Energy-loss and inelastic X-ray spectra at small momentum transfer often stand in for optical absorption data. In a bulk medium, however, the loss peak marks the longitudinal resonance $\omega_L$ and the absorption line the transverse one, $\omega_T$. Whether the loss peak must be converted to a dielectric function before an absorption energy is assigned depends on how $\omega_L-\omega_T$ compares with the linewidth.

The lines below give this splitting for a model: point oscillators of isolated frequency $\omega_a$ and strength $f$ on a simple cubic lattice, with round-number parameters. Each marker is to be compared with the dotted width of its own colour.

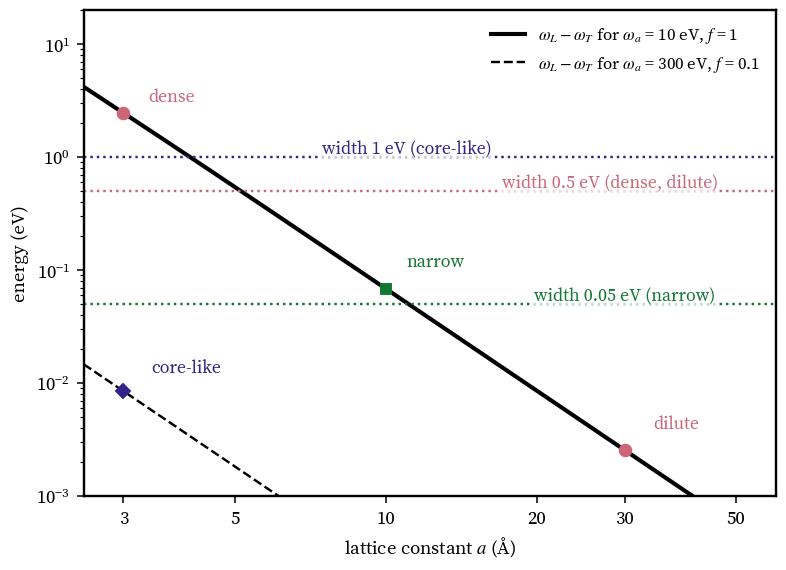

Density is the strong lever. The splitting falls nearly as $a^{-3}$, so the place where the solid line meets the salmon width sets the scale for a 10 eV transition 0.5 eV wide. Multiply that lattice constant by $100^{1/3}\approx4.6$ and the splitting is down to about one percent of the width. Making the line ten times sharper moves the crossing outward only by $10^{1/3}\approx2.2$, to where the solid line meets the green one.

The green square lies just inside that second crossing. Its splitting is below one percent of the transition energy, yet the two spectra peak more than a linewidth apart. The excitation energy is the wrong yardstick.

Dilution is not the only route to agreement. At $a=3$ Å, the drop from the salmon circle to the blue diamond is about two and a half decades at unchanged density. With the splitting close to $\omega_p^2/2\omega_a$ and $\omega_p^2\propto f/a^3$, a tenfold weaker oscillator at thirty times the energy accounts for a factor of about 300. The diamond ends up some two decades below its width.

These values are electrostatic, for momentum transfers $\omega/c\ll q\ll1/a$. That window is nearly closed for the core-like case and only roughly available for the dilute one, so both illustrate the criterion rather than predict a spectrum.